## Etch depth against cycle number: the continuous-cycle assumption

**Result.** A trench of constant width $w$ has depth $z_n$ after $n$ cycles, measured from the silicon surface, with $z_0=0$. Each cycle removes a depth set by the aspect ratio at its start:

$$z_{n+1}-z_n=\frac{p_0}{1+z_n/a},\qquad a=wA_c .$$

Here $p_0$ is the depth per cycle at zero aspect ratio, and $A_c$ is the aspect ratio at which the depth per cycle has halved. Treating $n$ as continuous gives

$$z_c(N)=a\,(S-1),\qquad S=\sqrt{1+\frac{2Np_0}{a}} ,$$

which tends to $p_0N$ for $2Np_0\ll a$ and to $\sqrt{2ap_0N}$ for $2Np_0\gg a$. Counting whole cycles instead adds, to first order in $p_0/a$ at fixed $Np_0/a$,

$$\boxed{\delta z=\frac{p_0\ln S}{2S}}$$

This correction is positive for $N\ge1$ and is at most $p_0/(2\mathrm e)$, reached at $S=\mathrm e$.

**Where the assumption enters.** The continuous formula replaces the difference $z_{n+1}-z_n$ by the derivative $dz/dn$. Separating variables then gives

$$\int_0^{z_c}\left(1+\frac{z}{a}\right)dz=z_c+\frac{z_c^2}{2a}=p_0N ,$$

whose positive root is $a(S-1)$. The derivative lets the etch slow down within a cycle, whereas the stepwise law holds the starting rate until the cycle ends. The stepwise trench is therefore deeper.

**Proof of the correction.** Put $v_n=1+z_n/a$ and $\varepsilon=p_0/a$. The stepwise law becomes $v_{n+1}=v_n+\varepsilon/v_n$ with $v_0=1$. Squaring gives

$$v_{n+1}^2=v_n^2+2\varepsilon+\frac{\varepsilon^2}{v_n^2},$$

and summing over the cycles gives

$$v_N^2=1+2N\varepsilon+\varepsilon^2\sum_{n=0}^{N-1}\frac1{v_n^2}.$$

Since $v_n\ge1$, the same identity shows that $v_n^2$ exceeds $1+2n\varepsilon$ by at most $n\varepsilon^2$. At fixed $N\varepsilon$ this excess is $O(\varepsilon)$, so using $1+2n\varepsilon$ in the sum changes the sum by $O(1)$. The summand then decreases from 1 and stays positive, so replacing the sum by an integral changes it by at most 1:

$$\sum_{n=0}^{N-1}\frac1{v_n^2}=\int_0^N\frac{dn}{1+2n\varepsilon}+O(1)=\frac{\ln S}{\varepsilon}+O(1).$$

Hence $v_N^2=S^2+\varepsilon\ln S+O(\varepsilon^2)$. Taking the root,

$$v_N=S+\frac{\varepsilon\ln S}{2S}+O(\varepsilon^2),$$

and multiplying $v_N-1$ by $a$ gives the boxed term.

**Size in a comb-drive gap.** Take a gap of width 5 µm etched through a device layer of 60 µm, with assumed model parameters $p_0=$ 1 µm and $A_c=$ 30.

| Quantity | Value |
|---|---|
| Cycles to reach the layer's bottom, continuous formula | 72 |
| $S$ at that depth | 1.4 |
| Correction $\delta z$ | 0.120 µm |
| $\delta z$ relative to the layer thickness | 0.20 % |
| Excess depth from iterating the stepwise law | 0.121 µm |

The last row continues the law past the bottom of the layer as if silicon lay below. Divided by the local depth per cycle, $p_0/S$, the correction is $\tfrac12\ln S=$ 0.17 of a cycle. One cycle earlier the stepwise depth is 59.4 µm, short of the bottom, so the number of whole cycles needed remains 72 in this model.

The plot below shows the correction $\delta z$ against the number of cycles for $w=$ 5 µm, $p_0=$ 1 µm and $A_c=$ 30, with the excess depth from iterating the stepwise law as points up to 72 cycles. The points follow the curve, which is still rising there; it reaches its maximum of 0.184 µm only near 480 cycles and then falls slowly.

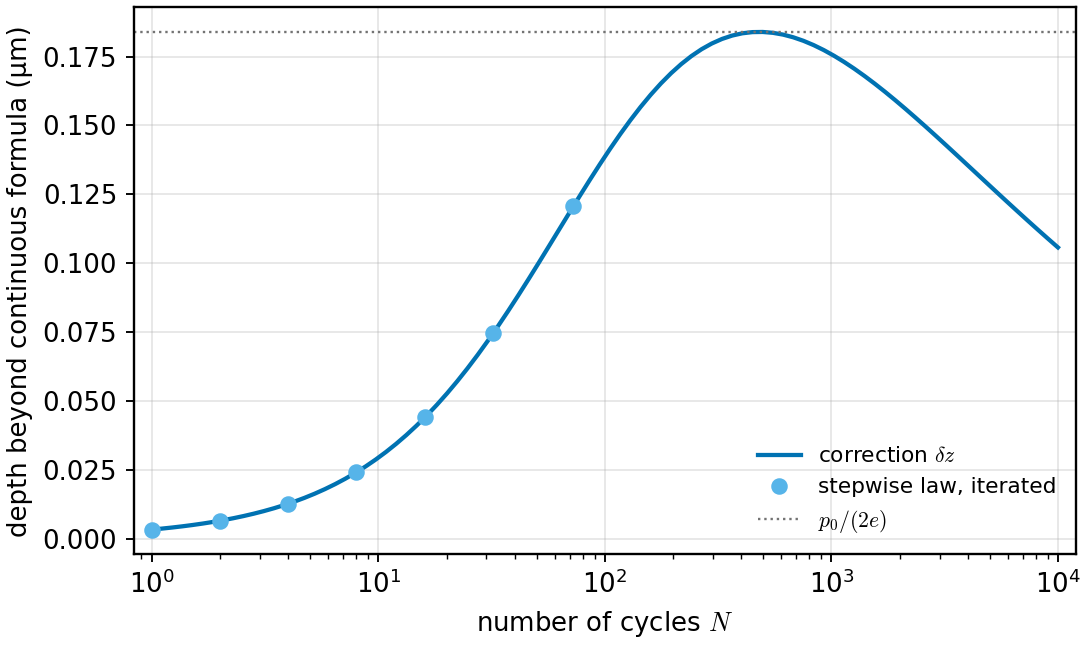

